# Lossless pads lower the apparent $f_T$ and leave Mason's gain unchanged

## Problem

A silicon-on-insulator MOSFET on a trap-rich substrate is measured as a common-source two-port at $f_0$ = 20 GHz. Port 1 is the gate, port 2 the drain. Each probe meets a shunt pad, then a series lead, then the transistor. All values in the table are assumed, so the results belong to this linear model.

| Quantity | Assumed value |
|---|---|
| Transconductance $g_m$ | 30 mS |
| Output conductance $g_{ds}$ | 3 mS |
| Capacitances $C_{gs}$, $C_{gd}$ | 20 fF, 8 fF |
| Gate resistance $R_g$ | 8 Ω |
| Lead inductances $L_g$, $L_d$ | 20 pH, 20 pH |
| Pad radius $a$ | 30 µm |
| Oxide under the pad: thickness $t$, relative permittivity $\varepsilon_{ox}$ | 2 µm, 4 |
| Effective resistivity $\rho$, trap-rich substrate | 3000 Ω cm |
| Resistivity $\rho$, comparison substrate | 10 Ω cm |

**Transistor.** $C_{gs}$ and $C_{gd}$ attach to an inner gate node of voltage $v_1$, behind $R_g$. A current source $g_mv_1$ and $g_{ds}$ connect drain to source.

**Pads.** The two pads are identical, uncoupled discs. Each is a parallel-plate oxide capacitor in series with an equipotential disc on a uniform silicon half-space, grounded far away. The trap-rich layer is represented by the premise that no conducting sheet lies under the oxide. For silicon, $\varepsilon_{Si}$ = 11.7 (compiled value at 300 K, Ioffe Institute).

**Conventions.** Time dependence is $e^{j\omega t}$ with $\omega=2\pi f$, and currents flow into the ports. $G=\mathrm{Re}\,Y$ is taken entry by entry. The short-circuit current gain and Mason's unilateral gain are

$$h_{21}=\frac{Y_{21}}{Y_{11}},\qquad U=\frac{|Y_{21}-Y_{12}|^2}{4(G_{11}G_{22}-G_{12}G_{21})}=\frac{|Y_{21}-Y_{12}|^2}{4\det G}.\tag{1}$$

Define $f_T=\lim_{f\to0}f|h_{21}|$, the frequency at which the $1/f$ asymptote of $|h_{21}|$ reaches 1. Define $f_{max}$ by $U=1$. In decibels $U$ is $10\log_{10}U$.

**Tasks.**

(a) Show that lossless pads and leads leave $U$ unchanged.

(b) Find $f_T$, $U(f_0)$ and $f_{max}$ of the bare transistor.

(c) Find the apparent $f_T$ and $f_{max}$ at the probes for lossless pads ($\rho\to\infty$).

(d) Find the error in $R_g$ if it is extracted with the apparent $f_T$.

(e) Find the change of $U(f_0)$ for the two finite resistivities.

## Solution

### (a) Invariance of $U$

Premises: $\det G\neq0$, and the matrices inverted below are nonsingular.

**Shunt elements.** Lossless pads give $Y\to Y+jB$ with $B$ real and diagonal. Neither $Y_{21}-Y_{12}$ nor $G$ changes, so $U$ does not change.

**Series elements.** Put $Z=Y^{-1}$. Inversion of a $2\times2$ matrix gives

$$Z_{21}-Z_{12}=-\frac{Y_{21}-Y_{12}}{\det Y}.$$

With a bar for entrywise complex conjugation,

$$\mathrm{Re}\,Z=\tfrac12\left(Y^{-1}+\bar Y^{-1}\right)=Y^{-1}G\,\bar Y^{-1},\qquad \det\mathrm{Re}\,Z=\frac{\det G}{|\det Y|^2}.$$

The factor $|\det Y|^2$ cancels in the ratio, so $U$ has the same form in $Z$ as in $Y$:

$$U=\frac{|Z_{21}-Z_{12}|^2}{4\det\mathrm{Re}\,Z}.\tag{2}$$

Lossless leads give $Z\to Z+jX$ with $X$ real and diagonal, which changes neither the numerator nor the denominator of (2). Applying the two steps in turn, any sequence of lossless pads and leads preserves $U$ at each frequency, and therefore preserves $f_{max}$.

### (b) Bare transistor

Write $C_{gg}=C_{gs}+C_{gd}$. Behind $R_g$, the node equations give

$$y=\begin{pmatrix}j\omega C_{gg}&-j\omega C_{gd}\\ g_m-j\omega C_{gd}&g_{ds}+j\omega C_{gd}\end{pmatrix}.$$

From $V_1=v_1+R_gI_1$ and $I_1=y_{11}v_1+y_{12}V_2$ follows $v_1=(V_1-R_gy_{12}V_2)/D$, with $D=1+j\omega R_gC_{gg}$. Hence

$$Y_{11}=\frac{y_{11}}{D},\quad Y_{12}=\frac{y_{12}}{D},\quad Y_{21}=\frac{y_{21}}{D},\quad Y_{22}=y_{22}-\frac{R_gy_{12}y_{21}}{D}.$$

**Current gain.** $D$ cancels in $h_{21}=(g_m-j\omega C_{gd})/(j\omega C_{gg})$. With 1 mS/fF = $10^{12}$ s$^{-1}$,

$$f_T=\frac{g_m}{2\pi C_{gg}}=\frac{30\ \text{mS}}{2\pi\times28\ \text{fF}}=171\ \text{GHz}.\tag{3}$$

**Unilateral gain.** With $N=|D|^2=1+\omega^2R_g^2C_{gg}^2$, the real parts are

$$G_{11}=\frac{\omega^2R_gC_{gg}^2}{N},\qquad G_{12}=-\frac{\omega^2R_gC_{gg}C_{gd}}{N},$$

$$G_{21}=\frac{g_m-\omega^2R_gC_{gg}C_{gd}}{N},\qquad G_{22}=g_{ds}+\frac{\omega^2R_gC_{gd}(C_{gd}+g_mR_gC_{gg})}{N}.$$

In the determinant the two terms in $C_{gd}^2$ cancel, and the two terms in $g_m$ combine to a factor $N$:

$$\det G=\frac{\omega^2R_gC_{gg}K}{N},\qquad K=C_{gg}g_{ds}+C_{gd}g_m.$$

The numerator of (1) is $g_m^2/N$. So $N$ drops out, and at any frequency in this model

$$U=\left(\frac{f_{max}}{f}\right)^2,\qquad f_{max}=\frac{g_m}{4\pi\sqrt{R_gC_{gg}K}}.\tag{4}$$

Here $K$ = 324 mS fF. Since Ω S = 1, the square root is a capacitance:

$$f_{max}=\frac{30\ \text{mS}}{4\pi\times8.52\ \text{fF}}=280\ \text{GHz}.$$

At $f_0$ this gives $U$ = 196, or 22.93 dB.

### (c) Lossless pads and leads

**Pad admittance.** The spreading conductance of an equipotential disc on a half-space is $G_s=4a/\rho$. The same Laplace solution gives the substrate capacitance, with $1/\rho$ replaced by $\varepsilon_{Si}\varepsilon_0$:

$$C_s=4\varepsilon_{Si}\varepsilon_0a=12.4\ \text{fF},\qquad C_{ox}=\frac{\varepsilon_{ox}\varepsilon_0\pi a^2}{t}=50.1\ \text{fF}.$$

The series connection has

$$Y_p=\left[\frac{1}{j\omega C_{ox}}+\frac{1}{G_s+j\omega C_s}\right]^{-1}.\tag{5}$$

For $\rho\to\infty$, $Y_p=j\omega C_p$ with $C_p=C_{ox}C_s/(C_{ox}+C_s)$ = 9.96 fF.

**Current gain at the probes.** Put $z_g=R_g+j\omega L_g$ and $z_d=j\omega L_d$. Short port 2. The drain pad then carries no current, and the inner drain voltage is $-z_dI_2$. The equations of $y$ give for the drain current and the inner gate current

$$I_2=\frac{y_{21}v_1}{1+z_dy_{22}},\qquad i_1=\frac{(y_{11}+z_d\Delta)\,v_1}{1+z_dy_{22}},$$

where $\Delta=\det y=j\omega K-\omega^2C_{gs}C_{gd}$. The probe also feeds the gate pad, so $I_1=i_1+j\omega C_p(v_1+z_gi_1)$. Therefore

$$h_{21}=\frac{y_{21}}{(y_{11}+z_d\Delta)(1+j\omega C_pz_g)+j\omega C_p(1+z_dy_{22})}.\tag{6}$$

The denominator is $j\omega(C_{gg}+C_p)+O(\omega^2)$, and the leads and $R_g$ are absent from its leading term. The apparent transit frequency is

$$f_{T,app}=\frac{g_m}{2\pi(C_{gs}+C_{gd}+C_p)}=\frac{30\ \text{mS}}{2\pi\times38.0\ \text{fF}}=126\ \text{GHz}.\tag{7}$$

This is 26.2 % below $f_T$. The relative drop equals $C_p/(C_{gg}+C_p)$, the share of the low-frequency input current that the gate pad takes. By (a), $f_{max}$ stays at 280 GHz.

**Check at $f_0$.** Add the leads to $Z$, invert, add the pads to $Y$, and evaluate (1) at each stage:

| Two-port | $f_0\lvert h_{21}\rvert$ (GHz) | $U$ (dB) |
|---|---|---|
| Bare transistor | 170.6 | 22.93 |
| With leads | 170.9 | 22.93 |
| With leads and lossless pads | 126.4 | 22.93 |

The last value of $f_0|h_{21}|$ agrees with the limit (7) to within 1 %.

The plot below shows $U$ from (4) and the low-frequency asymptotes $(f_T/f)^2$ and $(f_{T,app}/f)^2$ of $|h_{21}|^2$ against frequency, for the assumed transistor and $C_p$ = 9.96 fF. The lossless pads shift the current-gain asymptote down by 2.6 dB, which moves its crossing of 0 dB from 171 GHz to 126 GHz. By (a), a single line gives $U$ both for the bare transistor and at the probes, and it reaches 0 dB at $f_{max}$ = 280 GHz.

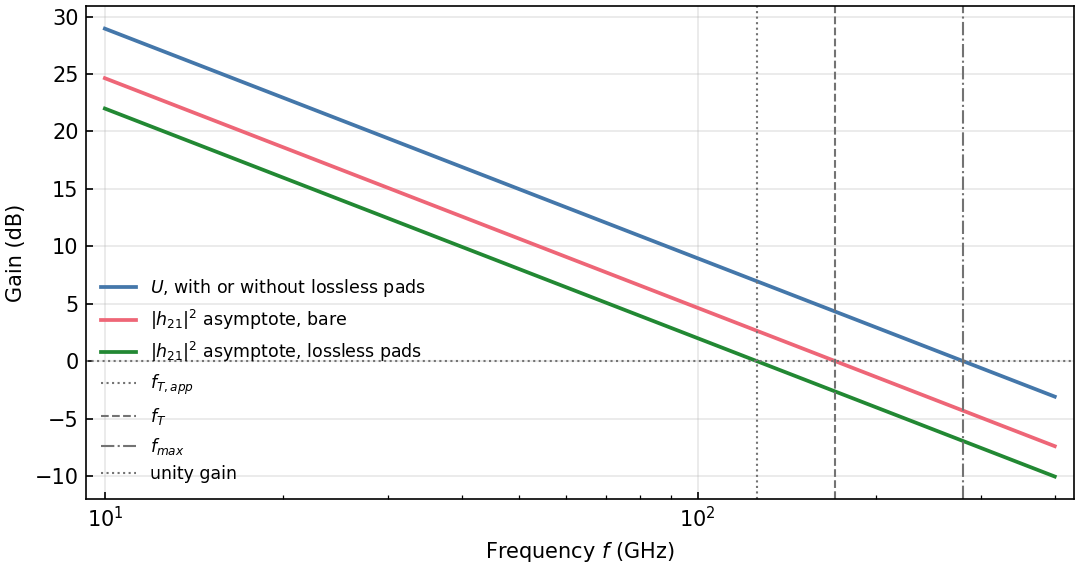

### (d) Effect on extraction

Insert $g_m=2\pi f_TC_{gg}$ into (4) and solve for the gate resistance:

$$R_g=\frac{f_T^2}{4f_{max}^2\,(g_{ds}+2\pi f_TC_{gd})}.\tag{8}$$

Take $g_{ds}$ and $C_{gd}$ as known. With $f_T$ from (3), equation (8) returns 8 Ω. With $f_{T,app}$ in its place it gives 5.40 Ω, which is 32.5 % too low.

Subtracting $Y_p$ from both diagonal entries of the measured $Y$ removes the pads. This sets $C_p=0$ in (6) and restores $f_T$, and with it $R_g$.

### (e) Finite substrate resistivity

The real part of (5) is

$$G_p=\frac{\omega^2C_{ox}^2G_s}{G_s^2+\omega^2(C_{ox}+C_s)^2}.$$

By (a), $\mathrm{Im}\,Y_p$ does not affect $U$. Let $G$ now belong to the transistor with its leads. The pads add $G_p$ to both diagonal entries and leave $Y_{21}-Y_{12}$ unchanged, so the gain $U'$ at the probes obeys

$$\frac{U'}{U}=\left[1+\frac{G_p(G_{11}+G_{22})+G_p^2}{\det G}\right]^{-1}.\tag{9}$$

At $f_0$ the matrix with leads from (c) has $G_{11}+G_{22}$ = 2.98 mS and $\det G$ = 1.17 mS².

| Substrate | $\rho$ (Ω cm) | $G_p$ (µS) | $U'/U$ | $U'$ (dB) |
|---|---|---|---|---|
| Trap-rich | 3000 | 2.57 | 0.994 | 22.90 |
| Comparison | 10 | 753 | 0.295 | 17.62 |

On the model trap-rich substrate the pads lower $U(f_0)$ by less than 1 %, so the lossless result of (a) holds to that accuracy at $f_0$. On the comparison substrate they remove more than half of $U(f_0)$, and $G_p$ has to be subtracted before (4) is used to obtain $f_{max}$.